# Stochastic exchange energy in auxiliary-field QMC: a bond model of the alkanes C₄H₁₀ to C₂₀H₄₂

## Problem

In auxiliary-field quantum Monte Carlo the local energy of a walker determinant $|\Phi\rangle$ is built from mixed expectation values $\langle \hat A\rangle_{\rm mix}=\langle\Psi|\hat A|\Phi\rangle/\langle\Psi|\Phi\rangle$, where $|\Psi\rangle$ is a trial determinant and $\langle\Psi|\Phi\rangle\neq0$. There are $M$ real orthonormal spatial orbitals and $N$ electrons of each spin $\sigma$. The occupied orbitals are the columns of the $M\times N$ matrices $\Psi_\sigma$ and $\Phi_\sigma$, which may be complex. The electron repulsion is

$$\hat W=\frac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,c^\dagger_{p\sigma}c^\dagger_{r\tau}c_{s\tau}c_{q\sigma},\qquad (pq|rs)=\sum_{g=1}^{X}L^g_{pq}L^g_{rs},$$

with $X$ real symmetric $M\times M$ matrices $L^g$ of unit $\mathrm{eV}^{1/2}$.

Let $\xi_1,\dots,\xi_X$ be independent random signs, each $\pm1$ with equal probability, and let $L_\xi=\sum_g\xi_gL^g$. The average $\langle\cdot\rangle_\xi$ over the signs is taken at a fixed walker. For a complex quantity $Y$, define $\operatorname{Var}Y=\langle|Y-\langle Y\rangle_\xi|^2\rangle_\xi$ and the rms error $\Delta=\sqrt{\operatorname{Var}Y}$.

**Model of the alkanes.** The chain $\mathrm C_n\mathrm H_{2n+2}$ has $n-1$ C–C bonds and $2n+2$ C–H bonds. Assume the following model, to which all numerical results refer.

- All bonds are equivalent. Each carries two orbitals, labelled 1 and 2, and one electron of each spin.
- Within a bond, $(11|11)=(22|22)=U$ and $(11|22)=(22|11)=V$, with the assumed values $U=10$ eV and $V=6$ eV. All other integrals, including those between bonds, are zero.
- With $\rho=V/U$, each bond contributes two Cholesky matrices, which vanish outside that bond:

$$L^1=\sqrt U\begin{pmatrix}1&0\\0&\rho\end{pmatrix},\qquad L^2=\sqrt U\begin{pmatrix}0&0\\0&\sqrt{1-\rho^2}\end{pmatrix}.$$

- With $\mathbf u_\pm=(1,\pm1)^{\mathsf T}/\sqrt2$, the trial determinant occupies $\mathbf u_+$ in every bond for both spins. The walker occupies $\mathbf u_++z\,\mathbf u_-$, with the assumed amplitude $z=0.06+0.08\,i$.

**Tasks.**

(a) Express the exchange energy $E_X$ through $N\times N$ matrices. Construct an unbiased estimator from $N_\xi$ independent sign vectors and find its variance.

(b) Find the variance after subtraction of the trial-state estimate made with the same signs, and the condition under which the subtraction lowers it.

(c) Count the multiply–add operations of the direct and the stochastic evaluations, treating all matrices as dense.

(d) For $n=4,8,12,16,20$, compute $E_X$ and the rms errors of both estimators at $N_\xi=1$.

(e) Find the $N_\xi$ needed for an rms error of at most $\varepsilon=20$ meV per electron of the model, and the gain in operations over the direct evaluation. Compare with a fixed total error $\delta=1$ eV.

(f) For which real $z>0$ does the subtraction lower the variance? Does the variance depend on how the integrals are factorised?

## Solution

### (a) The estimator and its variance

Define

$$\Theta_\sigma=\Phi_\sigma(\Psi_\sigma^\dagger\Phi_\sigma)^{-1},\qquad P_\sigma=\Theta_\sigma\Psi_\sigma^\dagger .$$

The generalised Wick theorem for two determinants with nonzero overlap gives $\langle c^\dagger_{p\sigma}c_{q\sigma}\rangle_{\rm mix}=(P_\sigma)_{qp}$ and

$$\langle c^\dagger_{p\sigma}c^\dagger_{r\tau}c_{s\tau}c_{q\sigma}\rangle_{\rm mix}=(P_\sigma)_{qp}(P_\tau)_{sr}-\delta_{\sigma\tau}(P_\sigma)_{sp}(P_\sigma)_{qr}.$$

The second term defines the exchange energy. Inserting the factorised integrals and using the cyclic property of the trace,

$$E_X=-\frac12\sum_{\sigma,g}\operatorname{tr}(L^gP_\sigma L^gP_\sigma)=-\frac12\sum_{\sigma,g}\operatorname{tr}(f^g_\sigma f^g_\sigma),\qquad f^g_\sigma=\Psi_\sigma^\dagger L^g\Theta_\sigma. \tag{1}$$

Each $f^g_\sigma$ is an $N\times N$ matrix of unit $\mathrm{eV}^{1/2}$. Introduce the $X\times X$ matrix, of unit eV,

$$K_{gh}=-\frac12\sum_\sigma\operatorname{tr}(f^g_\sigma f^h_\sigma). \tag{2}$$

It is symmetric by cyclicity, it may be complex, and $E_X=\sum_gK_{gg}$.

The signs obey $\langle\xi_g\xi_h\rangle_\xi=\delta_{gh}$, which is a stochastic resolution of the identity in the index $g$. For one sign vector put $f_{\xi\sigma}=\Psi_\sigma^\dagger L_\xi\Theta_\sigma=\sum_g\xi_gf^g_\sigma$ and

$$Q(\xi)=-\frac12\sum_\sigma\operatorname{tr}(f_{\xi\sigma}f_{\xi\sigma})=\sum_{gh}K_{gh}\,\xi_g\xi_h .$$

Since $\xi_g^2=1$ and $K$ is symmetric,

$$Q(\xi)=E_X+2\sum_{g<h}K_{gh}\,\xi_g\xi_h. \tag{3}$$

Every term of the last sum averages to zero. Hence $\langle Q\rangle_\xi=E_X$, and the plain estimator

$$\hat E_{\rm plain}=\frac1{N_\xi}\sum_{k=1}^{N_\xi}Q(\xi^{(k)})$$

is unbiased.

The variance requires the fourth moments. For independent signs, a product averages to 1 if each index occurs an even number of times and to 0 otherwise. For $g<h$ and $g'<h'$ this means $\langle\xi_g\xi_h\xi_{g'}\xi_{h'}\rangle_\xi=\delta_{gg'}\delta_{hh'}$. Equation (3) then gives

$$\operatorname{Var}Q=4\sum_{g<h}|K_{gh}|^2=2\sum_{g\ne h}|K_{gh}|^2 .$$

The mean of $N_\xi$ independent samples has this variance divided by $N_\xi$:

$$\boxed{\operatorname{Var}\hat E_{\rm plain}=\frac2{N_\xi}\sum_{g\neq h}|K_{gh}|^2} \tag{4}$$

The diagonal of $K$ supplies the mean, and the off-diagonal elements supply the noise. For real $K$ the squared moduli are ordinary squares.

### (b) Subtracting the trial-state estimate

Let $K^0$, $Q^0$ and $E_X^0$ be the quantities obtained by replacing $\Phi_\sigma$ with $\Psi_\sigma$. The number $E_X^0$ does not depend on the walker and is computed once from Eq. (1). Define

$$\hat E_{\rm sub}=E_X^0+\frac1{N_\xi}\sum_{k=1}^{N_\xi}\left[Q(\xi^{(k)})-Q^0(\xi^{(k)})\right].$$

Its mean is $E_X^0+E_X-E_X^0=E_X$, so it is unbiased too. Because both terms in the bracket contain the same signs, the bracket is the quadratic form of the symmetric matrix $D=K-K^0$. The derivation of Eq. (4) applies to $D$ unchanged:

$$\boxed{\operatorname{Var}\hat E_{\rm sub}=\frac2{N_\xi}\sum_{g\neq h}|D_{gh}|^2} \tag{5}$$

This variance vanishes when the walker equals the trial determinant. Expanding $|K_{gh}-K^0_{gh}|^2$ shows that $\operatorname{Var}\hat E_{\rm sub}<\operatorname{Var}\hat E_{\rm plain}$ is equivalent to

$$2\operatorname{Re}\sum_{g\ne h}K_{gh}^*K^0_{gh}>\sum_{g\ne h}|K^0_{gh}|^2. \tag{6}$$

If $Q$ and $Q^0$ were evaluated with independent sign vectors, their variances would add.

### (c) Operation counts

The $N\times M$ matrices $R^g_\sigma=\Psi_\sigma^\dagger L^g$ do not depend on the walker and are stored beforehand. We count, per walker and per spin, the operations that build the $f$ matrices from $R^g_\sigma$ and $\Theta_\sigma$. The count leaves out $\Theta_\sigma$, which costs $O(MN^2)$ and is common to all three methods. It also leaves out the traces: $\operatorname{tr}(ff)=\sum_{ij}f_{ij}f_{ji}$ takes $N^2$ operations, a fraction $1/M$ of the product that builds $f$.

The direct evaluation forms $X$ products $R^g_\sigma\Theta_\sigma$, each with $MN^2$ operations:

$$C_{\rm dir}=XMN^2 .$$

One stochastic sample forms $R_{\xi\sigma}=\sum_g\xi_gR^g_\sigma=\Psi_\sigma^\dagger L_\xi$ with $XMN$ operations, so $L_\xi$ itself need not be built. The single product $R_{\xi\sigma}\Theta_\sigma$ follows. The subtraction reuses $R_{\xi\sigma}$ and adds one more product, for the trial state. Thus

$$C_{\rm plain}=N_\xi\,(XMN+MN^2),\qquad C_{\rm sub}=N_\xi\,(XMN+2MN^2). \tag{7}$$

When $X$ and $M$ grow in proportion to $N$, the direct count is quartic in $N$, and both stochastic counts are cubic at fixed $N_\xi$.

### (d) The alkane series

The number of bonds is $(n-1)+(2n+2)$, so

$$N=3n+1,\qquad M=X=2N,$$

and the model has $2N$ electrons. The given matrices reproduce the integrals: $(11|11)=U$, $(11|22)=U\rho=V$ and $(22|22)=U\rho^2+U(1-\rho^2)=U$.

The vectors $\mathbf u_\pm$ are orthonormal, so $\Psi_\sigma^\dagger\Phi_\sigma$ is the unit matrix and $\Theta_\sigma=\Phi_\sigma$. Each $f^g_\sigma$ then has a single entry that can differ from zero, on the diagonal at its own bond. This entry is $\mathbf u_+^{\mathsf T}L^g(\mathbf u_++z\mathbf u_-)$, which gives

$$f^1=\frac{\sqrt U}2\left[(1+\rho)+(1-\rho)z\right],\qquad f^2=\frac{\sqrt U}2\sqrt{1-\rho^2}\,(1-z).$$

Matrices of different bonds have zero product, so $K$ consists of $N$ identical $2\times2$ blocks. The two equal spins cancel the factor $1/2$ in Eq. (2), and $K_{gh}=-f^gf^h$ within a block.

In the sum $(f^1)^2+(f^2)^2$ the terms linear in $z$ cancel, leaving

$$E_X=-\frac{NU}{2}\left[(1+\rho)+(1-\rho)z^2\right]. \tag{8}$$

The off-diagonal element of a block, its trial value at $z=0$ and their difference are

$$K_{12}=-\frac U4\sqrt{1-\rho^2}\left[(1+\rho)-2\rho z-(1-\rho)z^2\right],$$

$$K^0_{12}=-\frac U4\sqrt{1-\rho^2}\,(1+\rho),\qquad D_{12}=\frac U4\sqrt{1-\rho^2}\left[2\rho z+(1-\rho)z^2\right]. \tag{9}$$

Each block has two equal off-diagonal elements, so the sums in Eqs. (4) and (5) contain $2N$ equal terms. Therefore

$$\Delta_{\rm plain}=2|K_{12}|\sqrt{\frac N{N_\xi}},\qquad \Delta_{\rm sub}=2|D_{12}|\sqrt{\frac N{N_\xi}}. \tag{10}$$

With $\rho=0.60$ and the given $z$:

- $E_X/N=-(7.994+0.0192\,i)$ eV,
- $K^0_{12}=-3.200$ eV,
- $K_{12}=(-3.058+0.1997\,i)$ eV, so $|K_{12}|=3.065$ eV,
- $D_{12}=(0.1418+0.1997\,i)$ eV, so $|D_{12}|=0.2449$ eV.

For C₂₀H₄₂ and one sign vector,

$$\Delta_{\rm plain}=2\times3.065\ \mathrm{eV}\times(61)^{1/2}=47.9\ \mathrm{eV},$$

$$\Delta_{\rm sub}=2\times0.2449\ \mathrm{eV}\times(61)^{1/2}=3.83\ \mathrm{eV}.$$

The whole series at $N_\xi=1$ is:

| Chain | $N$ | $\operatorname{Re}E_X$ (eV) | $\Delta_{\rm plain}$ (eV) | $\Delta_{\rm sub}$ (eV) | $\Delta_{\rm sub}/2N$ (meV) |
|---|---|---|---|---|---|
| C₄H₁₀ | 13 | -103.9 | 22.1 | 1.77 | 67.9 |
| C₈H₁₈ | 25 | -199.9 | 30.6 | 2.45 | 49.0 |
| C₁₂H₂₆ | 37 | -295.8 | 37.3 | 2.98 | 40.3 |
| C₁₆H₃₄ | 49 | -391.7 | 42.9 | 3.43 | 35.0 |
| C₂₀H₄₂ | 61 | -487.7 | 47.9 | 3.83 | 31.4 |

The subtraction divides the variance by $|K_{12}/D_{12}|^2=157$ at every chain length. By Eq. (10) the total error grows as $N^{1/2}$, while the error per electron falls as $N^{-1/2}$.

### (e) Number of samples and gain

The requirement $\Delta/(2N)\le\varepsilon$, inserted in Eq. (10), gives

$$N_\xi^{\rm plain}=\left\lceil\frac{|K_{12}|^2}{N\varepsilon^2}\right\rceil,\qquad N_\xi^{\rm sub}=\left\lceil\frac{|D_{12}|^2}{N\varepsilon^2}\right\rceil ,$$

where $\lceil\cdot\rceil$ rounds up to an integer. With $M=X=2N$ the counts of part (c) become $C_{\rm dir}=4N^4$, $C_{\rm plain}=6N_\xi N^3$ and $C_{\rm sub}=8N_\xi N^3$. The gains $S=C_{\rm dir}/C$ are

$$S_{\rm plain}=\frac{2N}{3N_\xi^{\rm plain}},\qquad S_{\rm sub}=\frac N{2N_\xi^{\rm sub}}.$$

For C₂₀H₄₂ with subtraction,

$$(244.9\ \mathrm{meV})^2\big/\left[61\times(20\ \mathrm{meV})^2\right]=2.46,$$

so 3 sign vectors suffice. For the series:

| Chain | $N_\xi^{\rm plain}$ | $S_{\rm plain}$ | $N_\xi^{\rm sub}$ | $S_{\rm sub}$ |
|---|---|---|---|---|
| C₄H₁₀ | 1807 | 0.0048 | 12 | 0.5 |
| C₈H₁₈ | 940 | 0.018 | 6 | 2.1 |
| C₁₂H₂₆ | 635 | 0.039 | 5 | 3.7 |
| C₁₆H₃₄ | 480 | 0.068 | 4 | 6.1 |
| C₂₀H₄₂ | 385 | 0.11 | 3 | 10.2 |

At this tolerance the plain estimator costs more than the direct sum for all five chains. The subtracted estimator costs more than the direct sum for C₄H₁₀ and less for the other four. Since $N_\xi^{\rm sub}$ does not increase with $N$, its cost at fixed error per electron is $O(N^3)$.

A fixed total error, $\Delta_{\rm sub}\le\delta$, instead requires $N_\xi\ge4N|D_{12}|^2/\delta^2$. The number of samples then grows in proportion to $N$, and the cost is quartic again. The gain has a bound that is independent of chain length:

$$S_{\rm sub}\le\frac{\delta^2}{8|D_{12}|^2}=(1\ \mathrm{eV})^2\big/\left[8\,(0.2449\ \mathrm{eV})^2\right]=2.08.$$

### (f) Dependence on the walker and on the factorisation

For real $z>0$, Eq. (9) gives $D_{12}>0$ and $K_{12}=-|K^0_{12}|+D_{12}$. Condition (6) reduces to $D_{12}<|K^0_{12}|/2$, that is,

$$(1-\rho)z^2+2\rho z<\frac{1+\rho}2 .$$

For $0<\rho<1$ the left side increases with $z$, so the subtraction lowers the variance for

$$0<z<z_*=\frac{\sqrt{(1+\rho^2)/2}-\rho}{1-\rho}=0.562.$$

Beyond $z_*$ it raises the variance. At $z=1$, for example, $f^2=0$ and the plain estimator has zero variance, whereas $|D_{12}|=|K^0_{12}|$ is nonzero.

The same integrals also follow from the pair

$$L^+=\sqrt{\frac{U(1+\rho)}2}\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad L^-=\sqrt{\frac{U(1-\rho)}2}\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

These give $f^+=\sqrt{U(1+\rho)/2}$ and $f^-=z\sqrt{U(1-\rho)/2}$, which reproduce Eq. (8). The off-diagonal element is now

$$K_{+-}=-\frac U2\sqrt{1-\rho^2}\;z .$$

For the given walker $|K_{+-}|=0.400$ eV, compared with $|K_{12}|=3.06$ eV for the Cholesky pair. Its trial value is zero, so with this pair the subtraction leaves the variance unchanged. The exchange energy is fixed by the integrals and the two determinants, while the variance of its estimate also depends on the choice of the matrices $L^g$.

How far may the walker depart from the trial determinant before the subtraction stops helping? The figure shows the rms errors for C₂₀H₄₂ against real $z$, at $N_\xi=1$, $U=10$ eV and $V=6$ eV. With the Cholesky pair, $\Delta_{\rm sub}$ rises from zero and crosses the falling $\Delta_{\rm plain}$ at $z_*=0.562$, whereas with the pair $L^\pm$ the two estimators have the same error, which grows in proportion to $z$.

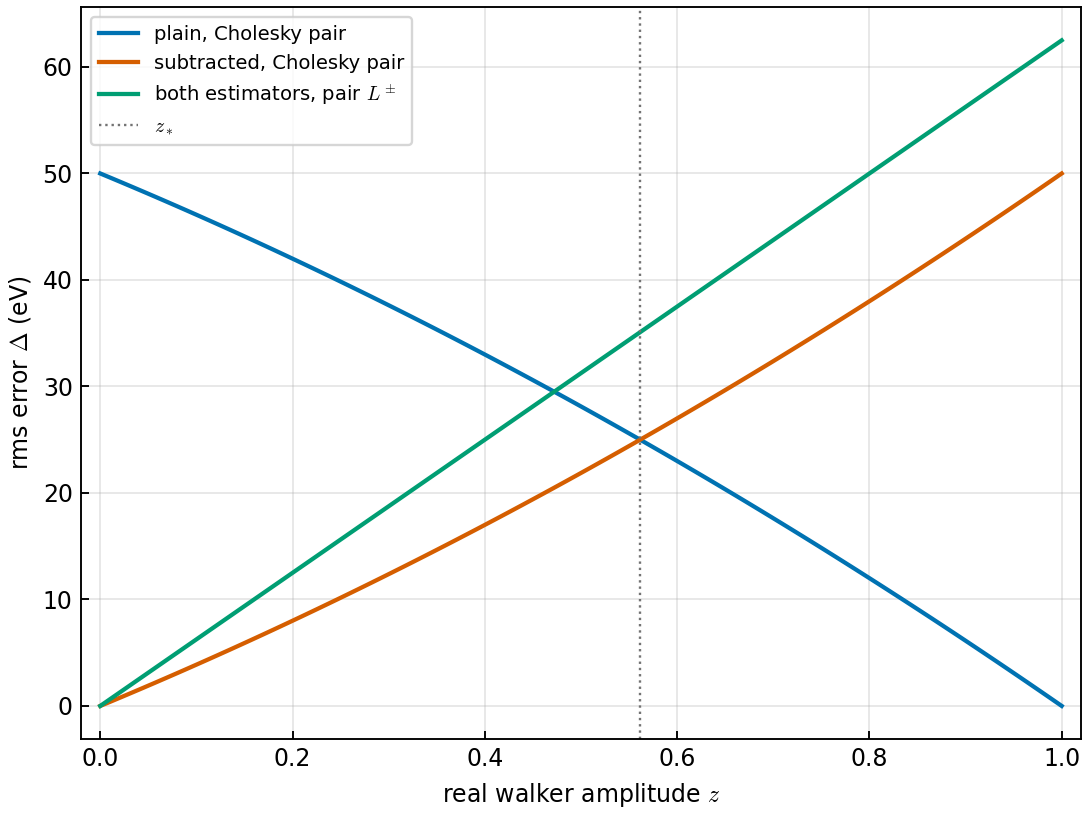

